Inferring boron content, segregation and diffusivity from a depleting 5 nm source

1. The data

A silicon wafer carries a 5 nm atomic-layer-deposited film of boron oxide diluted in silicon oxide, under a cap. Pieces of the wafer are annealed at one temperature for different times. The film is then stripped, and the boron left in the silicon is measured. The values below belong to a model system. They were made for this exercise and rounded as data are.

Film thickness: h = 5 ± 0.1 nm
Dose in silicon after t₁ = 100 s: Q₁ = 2.56 × 10¹³ cm⁻²
Dose in silicon after t₂ = 1600 s: Q₂ = 6.02 × 10¹³ cm⁻²
Surface concentration in silicon after t₂: C_s = 1.50 × 10¹⁹ cm⁻³

Each dose has a relative standard uncertainty of 1 %, and C_s has one of 4 %. The ± on h is also a standard uncertainty. All errors are independent, and rounding is included in them.

Three quantities are wanted: the initial boron concentration C₀ in the film, the segregation ratio m = C_Si/C_film at the interface, and the diffusivity D of boron in silicon.

2. The premises

• Boron moves fast enough within the film to keep its concentration C_film(t) uniform.
• The cap passes no boron, and h stays constant.
• At the interface C_s(t) = m C_film(t), with constant m.
• The silicon fills x > 0, starts free of boron and has a constant D.
• The anneal starts at t = 0 and is isothermal.

Pause and predict. The film loses boron as the silicon gains it. Which length, built from h and m, sets how far boron must spread before the film is noticeably depleted?

Answer. Silicon at concentration C_s holds as much boron as the film when its depth is L, where L C_s = h C_film. Hence L = h/m. Depletion is governed by the ratio of √(Dt) to L, which we call

u = √(Dt)/L = m√(Dt)/h, with u² = T = m²Dt/h².

3. The depletion law

The film balance is h dC_film/dt = D ∂C/∂x at x = 0. The gradient is negative, so the film loses boron. With C_film = C_s/m this becomes

L dC_s/dt = D ∂C/∂x at x = 0, with C_s(0) = mC₀.

Take the Laplace transform in time, with variable p, and let S(p) be the transform of C_s. In the silicon, the solution that stays bounded is S exp(−x√(p/D)). Its gradient at the surface is −S√(p/D), so

L(pS − mC₀) = −√(Dp) S.

With k = √D/L, this gives

S = mC₀/[√p(√p + k)].

Pause and predict. What function of time has this transform? Try splitting the fraction so that √p − k appears on top.

Answer. Since (√p + k)(√p − k) = p − k²,

1/[√p(√p + k)] = 1/(p − k²) − k/[√p(p − k²)], for p > k².

The first term is the transform of exp(k²t). For the second, the derivative of erf(k√t) is k exp(−k²t)/√(πt), whose transform is k/√(p + k²). Division by p gives the transform of erf(k√t), and multiplying that function by exp(k²t) replaces p by p − k². The result is k/[√p(p − k²)], which is the second term. The difference is exp(k²t)[1 − erf(k√t)]. Because k²t = T = u²,

C_s = mC₀ w(u), where w(u) = exp(u²) erfc(u).

The film retains the fraction w of its boron. What it lost is in the silicon:

Q = hC₀ F(u), where F(u) = 1 − w(u).

The corresponding profile is

C(x,t) = mC₀ exp(x/L + Dt/L²) erfc[x/(2√(Dt)) + √(Dt)/L].

Differentiation confirms that it obeys both the diffusion equation and the film balance, and its integral over x is Q.

4. What each regime can reveal

Completing the square in the exponent gives a useful form of w:

w(u) = (2/√π) ∫₀^∞ exp(−s² − 2us) ds.

For small u, F ≈ 2u/√π. For large u, substituting v = 2us gives w ≈ [1 − 1/(2u²)]/(√π u).

Pause and predict. Suppose every anneal were very short. Which of C₀, m and D could the doses determine?

Answer. None of them separately. The short-time dose is

Q ≈ 2mC₀√(Dt/π),

the law of a constant surface concentration. It contains the single product mC₀√D. At long times Q → hC₀ and

C_s ≈ hC₀/√(πDt),

the law of a constant dose. Here m has dropped out. At short times C_s ≈ mC₀, so m and C₀ enter both the dose and C_s through their product. Neither limit alone therefore separates all three parameters.

5. Turning the data around

Our times satisfy t₂ = 16t₁. Since u grows as √t, the second anneal has four times the u of the first. Write u for the value at t₁. The dose ratio is then

R = Q₂/Q₁ = F(4u)/F(u),

from which C₀ and h have cancelled. It tends to 4 for small u and to 1 for large u.

Pause and predict. Could two different values of u give the same R?

Answer. No, and the proof also supplies the quantity needed for the errors. Define the logarithmic slope

ε(u) = d ln F/d ln u = uF′(u)/F(u), with F′(u) = 2/√π − 2u w(u).

In the integral for w put s = exp(z) and u = exp(y). Then

F = (2/√π) ∫ exp[z − exp(2z)] {1 − exp[−2 exp(y + z)]} dz,

taken over all real z. The logarithm of the first factor is concave in z. The logarithm of the second has the slope r/(exp r − 1) with respect to y + z, where r = 2 exp(y + z). This slope falls as r grows, so that logarithm is concave too. The integrand is thus jointly log-concave in y and z, and by Prékopa's theorem its integral over z is log-concave in y. Hence ε(u) never increases with u.

The limits in section 4 give ε → 1 for small u and ε → 0 for large u. A non-increasing analytic function with two different limits cannot be constant on any interval, so ε decreases strictly. It follows that

d ln R/d ln u = ε(4u) − ε(u) < 0,

and each R between 1 and 4 belongs to one u.

The remaining steps are explicit:

Q₀ = hC₀ = Q₁/F(u)
C₀ = Q₀/h
m = C_s h/(Q₀ − Q₂)
D = u²h²/(m²t₁)

The third line says that the film still holds Q₀ − Q₂ per unit area at t₂. Its concentration is that amount divided by h, and m is C_s divided by that concentration.

6. The numbers

The data give R = 2.352, which lies between 1 and 4. Solving F(4u)/F(u) = R numerically yields u = 0.296, so T is 0.0879 at t₁ and 1.41 at t₂. Then

Q₀ = 9.74 × 10¹³ cm⁻²
C₀ = 1.95 × 10²⁰ cm⁻³
m = 0.202
D = 5.39 × 10⁻¹⁵ cm²/s

After the longer anneal the film retains 38.2 % of its boron. The depletion length L = h/m is 24.8 nm.

7. How errors in the data carry through

Let q₁, q₂, c and η be small relative errors in Q₁, Q₂, C_s and h. Abbreviate ε₁ = ε(u), ε₂ = ε(4u) and G = ε₁ − ε₂ > 0. To first order, the ratio equation gives q₂ − q₁ = −G δu/u, or

δu/u = (q₁ − q₂)/G.

Pause and predict. Here G = 0.351. Will the relative error of u be larger or smaller than that of a dose?

Answer. Larger. Independent dose errors of 1 % combine to √2 × 1 %/G, which is 4.02 %. Also, G tends to zero in both limits of u, because ε₁ and ε₂ then approach the same value. This is the error-analysis form of the conclusion in section 4.

Now follow u into the parameters. From Q₀ = Q₁/F(u),

δQ₀/Q₀ = q₁ − ε₁(q₁ − q₂)/G = (ε₁q₂ − ε₂q₁)/G,

and δC₀/C₀ is this expression minus η.

For m, write w₂ = w(4u) and F₂ = 1 − w₂, so that Q₀ − Q₂ = Q₀w₂. Since dw = −dF, the relative change of w₂ is −(ε₂F₂/w₂) δu/u. Therefore

δm/m = c + η − δQ₀/Q₀ + (ε₂F₂/w₂)(q₁ − q₂)/G.

Collecting terms, with 1 + F₂/w₂ = 1/w₂,

δm/m = c + η + [(ε₂/w₂)q₁ − (ε₁ + ε₂F₂/w₂)q₂]/G.

Pause and predict. An error in h enters m directly, and h also appears in the formula for D. Does D inherit it?

Answer. No. Insert m into D:

D = u²(Q₀ − Q₂)²/(C_s²t₁).

The thickness has cancelled, since u and Q₀ come from the doses alone. From δD/D = 2(δu/u + η − δm/m),

δD/D = −2c + (2/G)[(1 − ε₂/w₂)q₁ + (ε₁ + ε₂F₂/w₂ − 1)q₂].

The coefficients of q₁ and q₂ add up to 2. This is as it must be: a common scale error in both doses leaves u unchanged and enters D as a square.

With the present data, the factors multiplying each relative error are:

Parameter | q₁ | q₂ | c | η
C₀ | −1.22 | 2.22 | 0 | −1
m | 3.19 | −4.19 | 1 | 1
D | −0.691 | 2.69 | −2 | 0

For independent errors, multiply each factor by its standard uncertainty, square, add and take the root:

C₀ = 1.95 × 10²⁰ cm⁻³, relative uncertainty 3.2 %
m = 0.202, relative uncertainty 6.9 %
D = 5.39 × 10⁻¹⁵ cm²/s, relative uncertainty 8.5 %

The dose errors contribute more to m than the surface concentration does. For D the order is reversed: C_s contributes more than both doses together.

8. A fourth datum as a test

Three data fixed three parameters, so the fit leaves no residual with which to test the model. A further piece, annealed for t₃ = 400 s, gave Q₃ = 4.21 × 10¹³ cm⁻², again made for this exercise and with a relative uncertainty of 1 %. Since t₃ = 4t₁, the model predicts Q₀F(2u) = 4.18 × 10¹³ cm⁻².

Pause and predict. The factors for m exceed 1 in magnitude for both doses. Will the predicted dose suffer the same amplification?

Answer. With ε₃ = ε(2u), the relative error of the prediction is δQ₀/Q₀ + ε₃δu/u, which becomes

[(ε₃ − ε₂)q₁ + (ε₁ − ε₃)q₂]/G.

Because ε₁ > ε₃ > ε₂, both weights are positive, and they add up to 1. The prediction error is a weighted mean of the two dose errors, here with weights 0.557 and 0.443. The errors in Q₀ and u are correlated and largely compensate each other in this dose.

The measured dose differs from the prediction by 0.80 %. The standard uncertainty of that difference, including the error of Q₃ itself, is 1.2 %. The difference is smaller than this, so the fourth datum is consistent with the model.

Anneal time t is varied in the plot of the dose Q, with h = 5 nm, C₀ = 1.95 × 10²⁰ cm⁻³, m = 0.202 and D = 5.39 × 10⁻¹⁵ cm²/s held fixed. The full law starts along the short-time law, then bends below it towards the limit hC₀. All three measured doses lie in the bend between the two regimes, and the test dose falls close to the curve fixed by the other data.

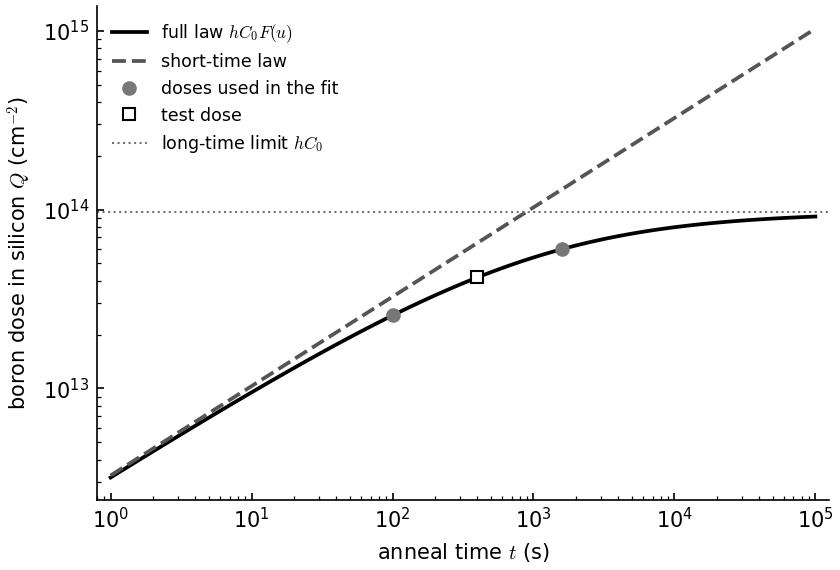

9. Try one yourself

Suppose the uncertainty of C_s were halved and everything else stayed the same. What would the relative uncertainty of D become?

Answer. The contribution 2 × 4 % falls to 4 %, while the dose contribution remains 2.8 %. Their root sum of squares is 4.9 %, compared with 8.5 % before.